# Character of the mechanical representation at general $\mathbf k$, with hcp at M and A

**Question.** At $\mathbf k=0$ I get the character of the lattice-vibration representation by counting the atoms that a symmetry operation leaves in place, up to lattice translations, and multiplying by $\pm1+2\cos\theta$. What replaces this count at a general wave vector, where the translations carry phases? I would like a derivation that fixes the sign of the phase and copes with screw axes and glide planes. As an example I have in mind an hcp wiring metal at the zone-boundary points M and A: which phonon degeneracies does symmetry force there?

---

**Answer.** Each atom that returns to its own sublattice contributes a phase. For an operation $g=\{R|\mathbf v\}$ in the group of $\mathbf k$,

$$\boxed{\;\chi_{\mathbf k}(g)=(\det R+2\cos\theta)\sum_{j:\;g\mathbf r_j=\mathbf r_j+\mathbf a_j(g)}e^{-i\mathbf k\cdot\mathbf a_j(g)}\;}$$

The sum runs over those atoms $j$ of one primitive cell for which $\mathbf a_j(g)$ is a lattice vector. The angle $\theta$ is that of the rotation if $\det R=1$, and that of the rotation-reflection if $\det R=-1$.

## 1. Premises and conventions

- The crystal has the lattice $\Lambda$ and $n$ atoms per primitive cell, with equilibrium positions $\mathbf r_1,\dots,\mathbf r_n$. Every equilibrium position is $\mathbf r_j+\mathbf t$ with one $j$ and one $\mathbf t\in\Lambda$.
- A space-group operation acts as $g\mathbf x=R\mathbf x+\mathbf v$, with $R$ real and orthogonal. It maps each atom to an atom of the same species.
- The vector $\mathbf v$ may contain a fraction of a lattice vector, as for a screw axis or a glide plane.
- The group of $\mathbf k$, written $G_{\mathbf k}$, contains the operations for which $R\mathbf k=\mathbf k+\mathbf G$ with $\mathbf G$ a reciprocal-lattice vector. Reciprocal-lattice vectors satisfy $e^{i\mathbf G\cdot\mathbf t}=1$ for all $\mathbf t\in\Lambda$.
- A displacement field $\mathbf u$ assigns a complex three-component vector to each equilibrium position. The Bloch space $V_{\mathbf k}$ consists of the fields with
$$\mathbf u(\mathbf x+\mathbf t)=e^{i\mathbf k\cdot\mathbf t}\,\mathbf u(\mathbf x).$$
- An operation moves the displaced atoms and turns their displacements:
$$(T(g)\mathbf u)(\mathbf x)=R\,\mathbf u(g^{-1}\mathbf x).$$

The last two lines fix the sign of the phase. With the opposite Bloch sign, $\mathbf k$ is replaced by $-\mathbf k$ throughout.

## 2. The operators represent the group of $\mathbf k$

Let $g$ and $g'$ have the orthogonal parts $R$ and $R'$. Then

$$(T(g)T(g')\mathbf u)(\mathbf x)=R\,(T(g')\mathbf u)(g^{-1}\mathbf x)=RR'\,\mathbf u(g'^{-1}g^{-1}\mathbf x)=(T(gg')\mathbf u)(\mathbf x).$$

So $T$ respects products.

It must also keep $V_{\mathbf k}$ invariant. If $\mathbf t$ is a lattice vector, so is $R^{-1}\mathbf t$, because $g^{-1}\{1|\mathbf t\}g=\{1|R^{-1}\mathbf t\}$ is again a translation symmetry. For $\mathbf u\in V_{\mathbf k}$,

$$(T(g)\mathbf u)(\mathbf x+\mathbf t)=R\,\mathbf u(g^{-1}\mathbf x+R^{-1}\mathbf t)=e^{i\mathbf k\cdot R^{-1}\mathbf t}\,(T(g)\mathbf u)(\mathbf x).$$

Since $R$ is orthogonal, $\mathbf k\cdot R^{-1}\mathbf t=(R\mathbf k)\cdot\mathbf t$. For $g\in G_{\mathbf k}$ this equals $\mathbf k\cdot\mathbf t$ up to a multiple of $2\pi$. Hence $T(g)\mathbf u\in V_{\mathbf k}$, and the restriction of $T$ to $V_{\mathbf k}$ is the mechanical representation at $\mathbf k$.

**Link to the frequencies.** Take harmonic forces of finite range with force-constant matrices $\Phi(\mathbf x,\mathbf y)$. The squared frequencies are the eigenvalues of

$$(\mathcal D\mathbf u)(\mathbf x)=\frac1{m_{\mathbf x}}\sum_{\mathbf y}\Phi(\mathbf x,\mathbf y)\,\mathbf u(\mathbf y).$$

Symmetry of the potential energy gives $\Phi(g\mathbf x,g\mathbf y)=R\,\Phi(\mathbf x,\mathbf y)R^{T}$, and equal species give $m_{g\mathbf x}=m_{\mathbf x}$. Substituting $\mathbf y=g^{-1}\mathbf y'$,

$$(T(g)\mathcal D\mathbf u)(\mathbf x)=\frac1{m_{\mathbf x}}\sum_{\mathbf y'}R\,\Phi(g^{-1}\mathbf x,g^{-1}\mathbf y')\,\mathbf u(g^{-1}\mathbf y')=\frac1{m_{\mathbf x}}\sum_{\mathbf y'}\Phi(\mathbf x,\mathbf y')\,R\,\mathbf u(g^{-1}\mathbf y').$$

The right side is $(\mathcal D\,T(g)\mathbf u)(\mathbf x)$, so $\mathcal D$ commutes with every $T(g)$. By Schur's lemma, $\mathcal D$ is a multiple of the identity on an irreducible subspace whose representation occurs once in $V_{\mathbf k}$. All modes in such a subspace share one frequency.

## 3. The trace

A field in $V_{\mathbf k}$ is fixed by its values $\mathbf u_j=\mathbf u(\mathbf r_j)$ in one cell. These are $3n$ free complex coordinates, so $\dim V_{\mathbf k}=3n$.

For each $j$ there are one atom $i$ and one lattice vector $\mathbf b_j$ with $g^{-1}\mathbf r_j=\mathbf r_i+\mathbf b_j$. Therefore

$$(T(g)\mathbf u)_j=R\,\mathbf u(\mathbf r_i+\mathbf b_j)=e^{i\mathbf k\cdot\mathbf b_j}R\,\mathbf u_i .$$

The matrix of $T(g)$ consists of $3\times3$ blocks, with one nonzero block in each block row. This block lies on the diagonal if and only if $i=j$. Hence

$$\chi_{\mathbf k}(g)=\operatorname{tr}R\sum_{j:\;g^{-1}\mathbf r_j=\mathbf r_j+\mathbf b_j}e^{i\mathbf k\cdot\mathbf b_j}.$$

**From the inverse to the operation itself.** Apply $g$ to $g^{-1}\mathbf r_j=\mathbf r_j+\mathbf b_j$:

$$\mathbf r_j=g(\mathbf r_j+\mathbf b_j)=g\mathbf r_j+R\mathbf b_j .$$

So $g\mathbf r_j=\mathbf r_j+\mathbf a_j$ with $\mathbf a_j=-R\mathbf b_j$, which is a lattice vector. Conversely, $g\mathbf r_j=\mathbf r_j+\mathbf a_j$ gives $g^{-1}\mathbf r_j=\mathbf r_j-R^{-1}\mathbf a_j$, so both conditions select the same atoms. The phase becomes

$$\mathbf k\cdot\mathbf b_j=-\mathbf k\cdot R^{-1}\mathbf a_j=-(R\mathbf k)\cdot\mathbf a_j=-\mathbf k\cdot\mathbf a_j-\mathbf G\cdot\mathbf a_j .$$

The term $\mathbf G\cdot\mathbf a_j$ is a multiple of $2\pi$. Hence $e^{i\mathbf k\cdot\mathbf b_j}=e^{-i\mathbf k\cdot\mathbf a_j}$. This step uses $g\in G_{\mathbf k}$.

## 4. The factor $\det R+2\cos\theta$

Put $\delta=\det R=\pm1$. Because $\delta^2=1$ and $RR^T=1$,

$$R-\delta 1=R(1-\delta R^{T})=-\delta R\,(R^{T}-\delta 1).$$

Taking determinants of these $3\times3$ matrices gives

$$\det(R-\delta1)=(-\delta)^3\,\delta\,\det(R-\delta1)=-\det(R-\delta1).$$

So $\det(R-\delta1)=0$, and there is a real unit vector $\mathbf n$ with $R\mathbf n=\delta\mathbf n$. The plane normal to $\mathbf n$ is mapped to itself by an orthogonal $2\times2$ matrix. Its determinant is $\det R/\delta=1$, so it is a rotation by an angle $\theta$ with trace $2\cos\theta$. Adding the eigenvalue along $\mathbf n$,

$$\operatorname{tr}R=\delta+2\cos\theta=\det R+2\cos\theta .$$

For $\delta=-1$ the operation reverses $\mathbf n$ and turns the normal plane by $\theta$, which is a rotation-reflection. A mirror has $\theta=0$ and trace $1$; the inversion has $\theta=\pi$ and trace $-3$. Together with Section 3 this proves the boxed formula.

## 5. Three consequences

**The choice of cell drops out.** Replace $\mathbf r_j$ by $\mathbf r_j+\mathbf t$. Then $g(\mathbf r_j+\mathbf t)=(\mathbf r_j+\mathbf t)+\mathbf a_j+R\mathbf t-\mathbf t$. The added phase contains $\mathbf k\cdot(R\mathbf t-\mathbf t)=(R^{-1}\mathbf k-\mathbf k)\cdot\mathbf t$. This is a multiple of $2\pi$, because $g^{-1}$ also belongs to $G_{\mathbf k}$.

The other usual form of the amplitudes, $\mathbf u_j=e^{i\mathbf k\cdot\mathbf r_j}\boldsymbol\varepsilon_j$, is a change of basis and leaves the trace unchanged.

**The zone centre.** At $\mathbf k=0$ each phase is $1$. With $N_R$ the number of atoms in the cell that return to their own sublattice,

$$\chi_0(g)=N_R(\pm1+2\cos\theta),$$

with the upper sign for proper and the lower for improper operations. This is the Bhagavantam–Venkatarayudu count.

**Lattice translations.** Replacing $g$ by $\{1|\mathbf t\}g$ adds $\mathbf t$ to each $\mathbf a_j$, so $\chi_{\mathbf k}(\{1|\mathbf t\}g)=e^{-i\mathbf k\cdot\mathbf t}\chi_{\mathbf k}(g)$. The character therefore belongs to $g$ including its translation, while $|\chi_{\mathbf k}|^2$ depends on $R$ alone.

## 6. Counting irreducible parts

Let $\mathbf k$ have rational coordinates in the reciprocal basis. The translations with $e^{i\mathbf k\cdot\mathbf t}=1$ then have finite index in $\Lambda$. They act as the identity on $V_{\mathbf k}$ and form a normal subgroup of $G_{\mathbf k}$, since $\mathbf k\cdot R\mathbf t=(R^{-1}\mathbf k)\cdot\mathbf t$ equals $\mathbf k\cdot\mathbf t$ up to a multiple of $2\pi$. So $T$ is a representation of a finite quotient group, and character orthogonality applies.

All elements of the quotient with the same $R$ have the same $|\chi_{\mathbf k}|^2$. If $h$ different matrices $R$ occur in $G_{\mathbf k}$, and $m_\mu$ is the multiplicity of the irreducible representation $\mu$,

$$\sum_\mu m_\mu^2=\frac1h\sum_R|\chi_{\mathbf k}(g_R)|^2 ,$$

with one operation $g_R$ for each $R$. The same formula holds for the character of any invariant subspace; the value $1$ means that the subspace is irreducible.

## 7. The hcp crystal at A and M

Take a model hcp wiring metal with one species and two atoms per cell. The lattice vectors $\mathbf a_1,\mathbf a_2$ have length $a$ and enclose $120^\circ$; $\mathbf a_3$ has length $c$ and is normal to them. In coordinates $(x,y,z)$ along these vectors,

$$\mathbf r_1=(\tfrac13,\tfrac23,\tfrac14),\qquad \mathbf r_2=(\tfrac23,\tfrac13,\tfrac34).$$

With $\mathbf b_i\cdot\mathbf a_j=2\pi\delta_{ij}$ for the reciprocal basis, A is $\mathbf k=\mathbf b_3/2$ and M is $\mathbf k=\mathbf b_1/2$. For $\mathbf a=(n_1,n_2,n_3)$ the phase $e^{-i\mathbf k\cdot\mathbf a}$ is $(-1)^{n_3}$ at A and $(-1)^{n_1}$ at M.

Direct substitution gives the lattice vectors by which the two atoms are shifted:

| operation | image of $(x,y,z)$ | $\mathbf a_1(g)$, atom 1 | $\mathbf a_2(g)$, atom 2 |
|---|---|---|---|
| $E$ | $(x,y,z)$ | $(0,0,0)$ | $(0,0,0)$ |
| $C_3$ | $(-y,x-y,z)$ | $(-1,-1,0)$ | $(-1,0,0)$ |
| $C_3^2$ | $(-x+y,-x,z)$ | $(0,-1,0)$ | $(-1,-1,0)$ |
| $\sigma_1$ | $(-y,-x,z)$ | $(-1,-1,0)$ | $(-1,-1,0)$ |
| $\sigma_2$ | $(-x+y,y,z)$ | $(0,0,0)$ | $(-1,0,0)$ |
| $\sigma_3$ | $(x,x-y,z)$ | $(0,-1,0)$ | $(0,0,0)$ |
| $\sigma_h$ | $(x,y,\tfrac12-z)$ | $(0,0,0)$ | $(0,0,-1)$ |

Following any of the first six rows by $\sigma_h$ keeps $n_1,n_2$ and lowers $n_3$ of atom 2 by one. This gives 12 operations that preserve each sublattice. The inversion sends $\mathbf r_1$ to $\mathbf r_2-(1,1,1)$, so its products with these 12 exchange the sublattices and have character $0$. The 24 matrices $R$ exhaust the point group of the hexagonal lattice.

**Point A.** Every $R$ maps $\mathbf b_3/2$ to $\pm\mathbf b_3/2$, so $h=24$. The phase sum is $2$ for the first six rows and $1-1=0$ for their products with $\sigma_h$. The traces of $E$, $C_3$ and a vertical mirror are $3$, $0$ and $1$, hence

$$\chi_A(E)=6,\qquad \chi_A(C_3)=\chi_A(C_3^2)=0,\qquad \chi_A(\sigma_{1,2,3})=2,$$

and all others vanish. Then $\sum m_\mu^2=(36+3\cdot4)/24=2$, so there are two inequivalent irreducible parts.

Their dimensions follow because every $R$ keeps the $z$ axis and the basal plane separate:

- Displacements along $z$: the character is $2$ for each of the first six rows and $0$ otherwise. The sum is $6\cdot4/24=1$, so this part is irreducible with dimension 2.
- Displacements in the plane: the character is $4$ for $E$, $-2$ for $C_3$ and $C_3^2$, and $0$ otherwise. The sum is $(16+2\cdot4)/24=1$, so this part is irreducible with dimension 4.

Symmetry thus forces one twofold and one fourfold frequency at A.

**Point M.** The operation must preserve the sign $(-1)^{n_1}$ of every lattice vector, so the first coordinate of the image must equal $x$ modulo 2 for integer coordinates. This leaves $E,\sigma_3,\sigma_h,\sigma_h\sigma_3$ and their products with the inversion, so $h=8$. The phase sums of the first four are $2$, and

$$\chi_M(E)=6,\quad \chi_M(\sigma_3)=2,\quad \chi_M(\sigma_h)=2,\quad \chi_M(\sigma_h\sigma_3)=-2 .$$

The other four vanish, and $\sum m_\mu^2=(36+4+4+4)/8=6$.

Let $\mathbf e_1\parallel\mathbf b_1$, $\mathbf e_2\parallel\mathbf a_2$ and $\mathbf e_3\parallel\mathbf a_3$. The signs under $(\sigma_h,\sigma_3)$ are $(+,+)$, $(+,-)$ and $(-,+)$ for displacements along $\mathbf e_1,\mathbf e_2,\mathbf e_3$. The inversion gives $(T\mathbf u)_1=-\mathbf u(\mathbf r_2-(1,1,1))=\mathbf u_2$, and likewise $(T\mathbf u)_2=\mathbf u_1$. So the six fields $\mathbf u_1=\mathbf e_\alpha$, $\mathbf u_2=s\,\mathbf e_\alpha$ with $s=\pm1$ have six different sets of signs. They span six inequivalent one-dimensional representations and are the normal modes. Symmetry forces no degeneracy at M.

## 8. Numerical illustration

Assume $c/a=\sqrt{8/3}$, an atomic mass $m$ of 100 amu, and relaxed central springs of stiffness $f$ = 40 N/m between nearest neighbours alone. These are model parameters. Each atom then has six neighbours in its plane and six in the adjacent planes, all at distance $a$.

With unit bond vectors $\hat{\mathbf n}$, the equations of motion for $\lambda=m\omega^2/f$ are

$$\lambda\mathbf u_1=S\mathbf u_1-B\mathbf u_2,\qquad \lambda\mathbf u_2=S\mathbf u_2-B^\dagger\mathbf u_1,$$

$$S=\sum_{\text{in plane}}\hat{\mathbf n}\hat{\mathbf n}^T(1-\cos a\,\mathbf k\cdot\hat{\mathbf n})+\sum_{\text{adjacent}}\hat{\mathbf n}\hat{\mathbf n}^T,\qquad B=\sum_{\text{adjacent}}\hat{\mathbf n}\hat{\mathbf n}^T e^{i\mathbf k\cdot\mathbf t}.$$

Here the neighbours of atom 1 in the adjacent planes sit at $\mathbf r_2+\mathbf t$. In the upper plane $\mathbf t=0,\ \mathbf a_2,\ -\mathbf a_1$; in the lower plane $\mathbf a_3$ is subtracted from each. In the axes $\mathbf e_\alpha$ the upper bonds are

$$\left(\tfrac{\sqrt3}{6},-\tfrac12,\sqrt{\tfrac23}\right),\quad \left(\tfrac{\sqrt3}{6},\tfrac12,\sqrt{\tfrac23}\right),\quad \left(-\tfrac{\sqrt3}{3},0,\sqrt{\tfrac23}\right),$$

and the lower ones have the third component reversed. The second sum in $S$ is $\operatorname{diag}(1,1,4)$.

At A the in-plane terms vanish. The two adjacent planes enter $B$ with opposite signs, which leaves the products of horizontal and vertical components; these cancel because the three horizontal parts add to zero. So $B=0$ and $\lambda=1,1,4$ for each atom.

The levels meet in pairs at A: the two basal-plane curves, each twofold, join at $\lambda=1$ to give the fourfold level, and the two curves for displacements along $z$ join at $\lambda=4$ to give the twofold one. Plotted is $\lambda$ of the spring model along $\mathbf k=q\,\mathbf b_3/2$, from the zone centre to A, with $c/a=\sqrt{8/3}$ and equal nearest-neighbour springs held fixed.

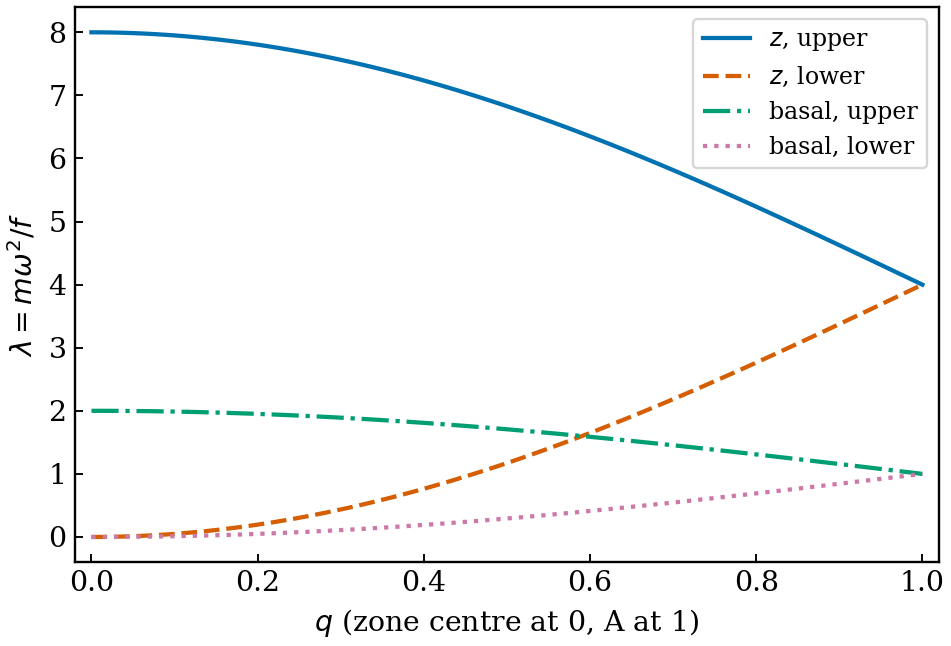

At M the in-plane bonds along $\pm\mathbf a_1$ and $\pm(\mathbf a_1+\mathbf a_2)$ add $\operatorname{diag}(6,2,0)$, so $S=\operatorname{diag}(7,3,4)$. The phases $1,1,-1$ give $B=\operatorname{diag}(-\tfrac13,1,\tfrac43)$. For $\mathbf u_2=s\mathbf u_1$ this yields $\lambda=S_{\alpha\alpha}-sB_{\alpha\alpha}$.

The wavenumbers are $\tilde\nu=\sqrt{\lambda f/m}/(2\pi c_0)$, with $c_0$ the speed of light:

| point | displacement | $\lambda$ | degeneracy | $\tilde\nu$ (cm$^{-1}$) |
|---|---|---|---|---|
| A | basal plane | $1$ | 4 | 82.4 |
| A | along $z$ | $4$ | 2 | 165 |
| M | $\mathbf e_2$, $s=+1$ | $2$ | 1 | 117 |
| M | $\mathbf e_3$, $s=+1$ | $8/3$ | 1 | 135 |
| M | $\mathbf e_2$, $s=-1$ | $4$ | 1 | 165 |
| M | $\mathbf e_3$, $s=-1$ | $16/3$ | 1 | 190 |
| M | $\mathbf e_1$, $s=-1$ | $20/3$ | 1 | 213 |
| M | $\mathbf e_1$, $s=+1$ | $22/3$ | 1 | 223 |

The six modes at A form the fourfold and twofold levels required by the characters, and the six modes at M have six different frequencies.